\section*{Comments on the closed Dodson--Tsao relaxation law}

\subsection*{Comment 1. Where the square and the offset come from}

\textbf{Problem 1.} Strains are in-plane and counted by magnitude. A coherent film has the misfit strain $f$. Dislocations relieve the part $\gamma$, so the film keeps $f-\gamma$. Thickness and temperature are fixed, and the premises are:
\begin{itemize}
\item The excess stress on a gliding dislocation is $\tau=M(f-\gamma)-\tau_l$, where the line-tension term $\tau_l$ is set by the thickness.
\item The glide speed is $v=B\tau$.
\item The dislocation density $N$ multiplies as $\dot N=q\,\tau v N$.
\item Each dislocation added to the starting density $N_0$ relieves the same strain, so $\gamma=\beta(N-N_0)$.
\end{itemize}
The coefficients $M,B,q,\beta$ and $\tau_l$ are constant. Find the equation for $\gamma(t)$.

\textbf{Solution.} The excess stress vanishes when the film strain equals $s=\tau_l/M$. This is the equilibrium residual strain. With $E=f-s$ the stress becomes $\tau=M(E-\gamma)$. Define $\gamma_0=\beta N_0$, so that $\beta N=\gamma+\gamma_0$. Then
\begin{equation}
\dot\gamma=\beta\dot N=qB\tau^2\,\beta N
=K(E-\gamma)^2(\gamma+\gamma_0),\qquad K=qBM^2 .
\label{rate}
\end{equation}
One factor $E-\gamma$ comes from the speed and the other from the multiplication coefficient $q\tau$. The offset $\gamma_0$ is the starting dislocation density in units of strain. It is no strain already relieved, so the initial condition is $\gamma(0)=0$. Strains are pure numbers, hence $K$ is an inverse time. From here on $K$, $E$ and $\gamma_0$ are positive.

\subsection*{Comment 2. The integration, with its limits}

\textbf{Problem 2.} Integrate (\ref{rate}) and show that $\gamma$ does not reach $E$ in a finite time.

\textbf{Solution.} Let $x=E-\gamma$ and $A=E+\gamma_0$. Then $\gamma+\gamma_0=A-x$, and
\begin{equation}
\dot x=-Kx^2(A-x),\qquad x(0)=E .
\end{equation}
For $0<x\le E$ one has $A-x\ge\gamma_0>0$. The right side is therefore negative, $x$ falls, and division by $x^2(A-x)$ is allowed:
\begin{equation}
Kt=\int_x^E\frac{dy}{y^2(A-y)} .
\label{int}
\end{equation}
For the partial fractions, set
\begin{equation}
1=P(A-y)+Qy(A-y)+Ry^2 .
\end{equation}
The value $y=0$ gives $P=1/A$, and $y=A$ gives $R=1/A^2$. The coefficient of $y^2$ gives $Q=R$. Hence
\begin{equation}
\frac{1}{y^2(A-y)}=\frac{1}{Ay^2}+\frac{1}{A^2}\left(\frac1y+\frac1{A-y}\right),
\end{equation}
with the antiderivative $-1/(Ay)+A^{-2}\ln[y/(A-y)]$. At the upper limit $A-E=\gamma_0$, which is how $\gamma_0$ enters the logarithm:
\begin{equation}
Kt=\frac1A\left(\frac1x-\frac1E\right)+\frac1{A^2}\ln\frac{E(A-x)}{x\gamma_0} .
\label{closed}
\end{equation}
As $x\to0^+$ both terms grow without bound, so $\gamma=E$ is approached but not reached in a finite time.

\subsection*{Comment 3. From time as a function of strain to strain as a function of time}

\textbf{Problem 3.} Solve (\ref{closed}) for $\gamma(t)$.

\textbf{Solution.} Use the ratio of the two factors in the rate law,
\begin{equation}
u=\frac{A-x}{x}=\frac{\gamma+\gamma_0}{E-\gamma},\qquad u_0=\frac{\gamma_0}{E}.
\end{equation}
Then $A/x=1+u$ and $A/E=1+u_0$. Multiplying (\ref{closed}) by $A^2$ gives
\begin{equation}
KA^2t=u-u_0+\ln\frac{u}{u_0}.
\label{utime}
\end{equation}
The right side increases with $u>0$, so each time has one solution. Exponentiation gives $ue^u=u_0e^{u_0+KA^2t}$. Since $u$ is positive, it is the principal branch $W$ of the Lambert function, defined by $We^W=z$:
\begin{equation}
u(t)=W\!\left(u_0e^{u_0+KA^2t}\right),\qquad
\gamma(t)=\frac{Eu(t)-\gamma_0}{1+u(t)} .
\label{explicit}
\end{equation}
At $t=0$ the definition of $W$ gives $u=u_0$, and thus $\gamma=0$.

\subsection*{Comment 4. Why the offset cannot be dropped}

\textbf{Problem 4.} Fix $E$ and a target $\gamma$ with $0<\gamma<E$. How does the time to reach it behave as $\gamma_0\to0$?

\textbf{Solution.} Multiply (\ref{closed}) by $E^2$. The coefficient of $\ln(1/\gamma_0)$ is $E^2/A^2$. It differs from 1 by a term of order $\gamma_0$, and $\gamma_0\ln\gamma_0\to0$. Therefore
\begin{equation}
KE^2t-\ln\frac{E}{\gamma_0}\;\longrightarrow\;\frac{\gamma}{E-\gamma}+\ln\frac{\gamma}{E-\gamma}.
\end{equation}
The time diverges logarithmically. In this limit, dividing $\gamma_0$ by $n$ delays the target by $\ln n/(KE^2)$. With $\gamma_0=0$ from the start, (\ref{rate}) and $\gamma(0)=0$ give $\gamma=0$ at all times: no dislocation is there to multiply.

\subsection*{Comment 5. The steepest point and the slow tail}

\textbf{Problem 5.} Find when relaxation is fastest, and find the leading form of $x$ at long times.

\textbf{Solution.} The derivative of $x^2(A-x)$ is $x(2A-3x)$. It is positive below $x=2A/3$ and negative above, so the rate peaks at $x=2A/3$. This point lies on the path after $t=0$ if $E>2A/3$, which means $E>2\gamma_0$. There $u=1/2$, and (\ref{utime}) gives
\begin{equation}
\gamma_*=\frac{E-2\gamma_0}{3},\quad
\dot\gamma_*=\frac{4KA^3}{27},\quad
t_*=\frac{1}{KA^2}\left[\frac12-\frac{\gamma_0}{E}+\ln\frac{E}{2\gamma_0}\right].
\label{peak}
\end{equation}
If $E\le2\gamma_0$, the rate falls from the start.

At long times $u\to\infty$ and $(\ln u)/u\to0$. Equation (\ref{utime}) then gives $u/(KA^2t)\to1$, and $x=A/(1+u)$ yields
\begin{equation}
E-\gamma\simeq\frac{1}{KAt}.
\end{equation}
The tail is a power law because the rate vanishes as the square of $x$.

\subsection*{Comment 6. An InGaAs film held at growth temperature}

\textbf{Problem 6.} A model InGaAs film on GaAs stays at its growth temperature of 773 K after growth has stopped. The assumed parameters are $f=$ 1.4\%, $s=$ 0.2\%, $\gamma_0=$ 0.01\% and $K=$ 50 s$^{-1}$ at this temperature. The clock starts at $\gamma=0$ with the final thickness in place.
\begin{enumerate}
\item[(a)] When is relaxation fastest?
\item[(b)] When has $\gamma$ reached 50\%, 90\% and 99\% of $E$?
\item[(c)] What strain does the film keep after 1800 s?
\item[(d)] How do the times change for a hold at 743 K? Assume that $B$ is proportional to $e^{-Q/k_BT}$ with an assumed $Q=$ 1.5 eV, and that the other parameters keep their values.
\end{enumerate}

\textbf{Solution.} The strain available for relaxation is $E=f-s=$ 1.20\%, and $A=$ 1.21\%.

(a) Here $E>2\gamma_0$, so (\ref{peak}) applies. The peak comes at $t_*=$ 626 s, when $\gamma_*=$ 0.393\%. The rate is then 1.31 × 10⁻⁵ s$^{-1}$.

(b) For $\gamma=rE$ the ratio is $u=(r+u_0)/(1-r)$, and (\ref{utime}) gives:

\begin{center}
\begin{tabular}{cc}
$\gamma/E$ & $t$ in s\\
\hline
50\% & 794\\
90\% & 2200\\
99\% & 1.49 × 10⁴
\end{tabular}
\end{center}

The step from the second row to the third takes longer than the whole path to the second row.

The delay caused by a smaller offset, derived in Comment 4, appears in the plot of $\gamma(t)$ from (\ref{explicit}) for three values of $\gamma_0$, with $E=$ 1.20\% and $K=$ 50 s$^{-1}$ held fixed. A smaller $\gamma_0$ moves the steep rise to later times, and every curve then approaches $E$ slowly.

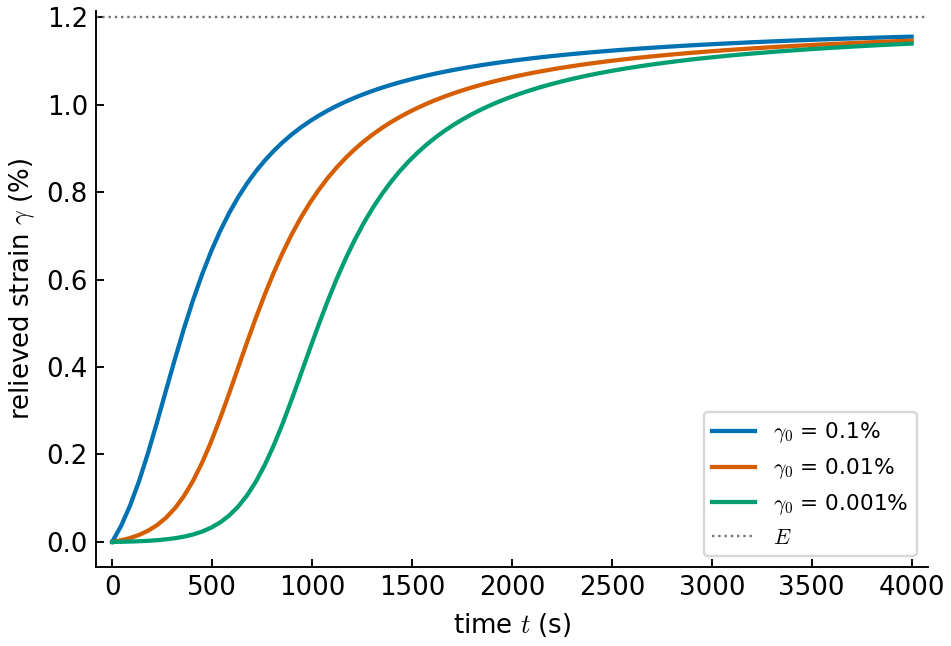

(c) Equation (\ref{explicit}) gives $u=$ 6.52 and $\gamma=$ 1.04\%. The film keeps
\begin{equation}
f-\gamma=s+\frac{A}{1+u},
\end{equation}
which is 0.361\%. This is the full film strain. The excess $x$ that still drives glide is 0.161\%.

(d) At fixed $E$ and $\gamma_0$, (\ref{closed}) fixes the product $Kt$ for each $\gamma$. Since $K=qBM^2$, all times are multiplied by
\begin{equation}
\frac{K(T_1)}{K(T_2)}=\exp\left[\frac{Q}{k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right],
\end{equation}
where $T_1$ is the growth temperature and $T_2$ the new hold temperature. The factor is 2.48, and the first time in the table becomes 1970 s. These values belong to the model with its assumed parameters.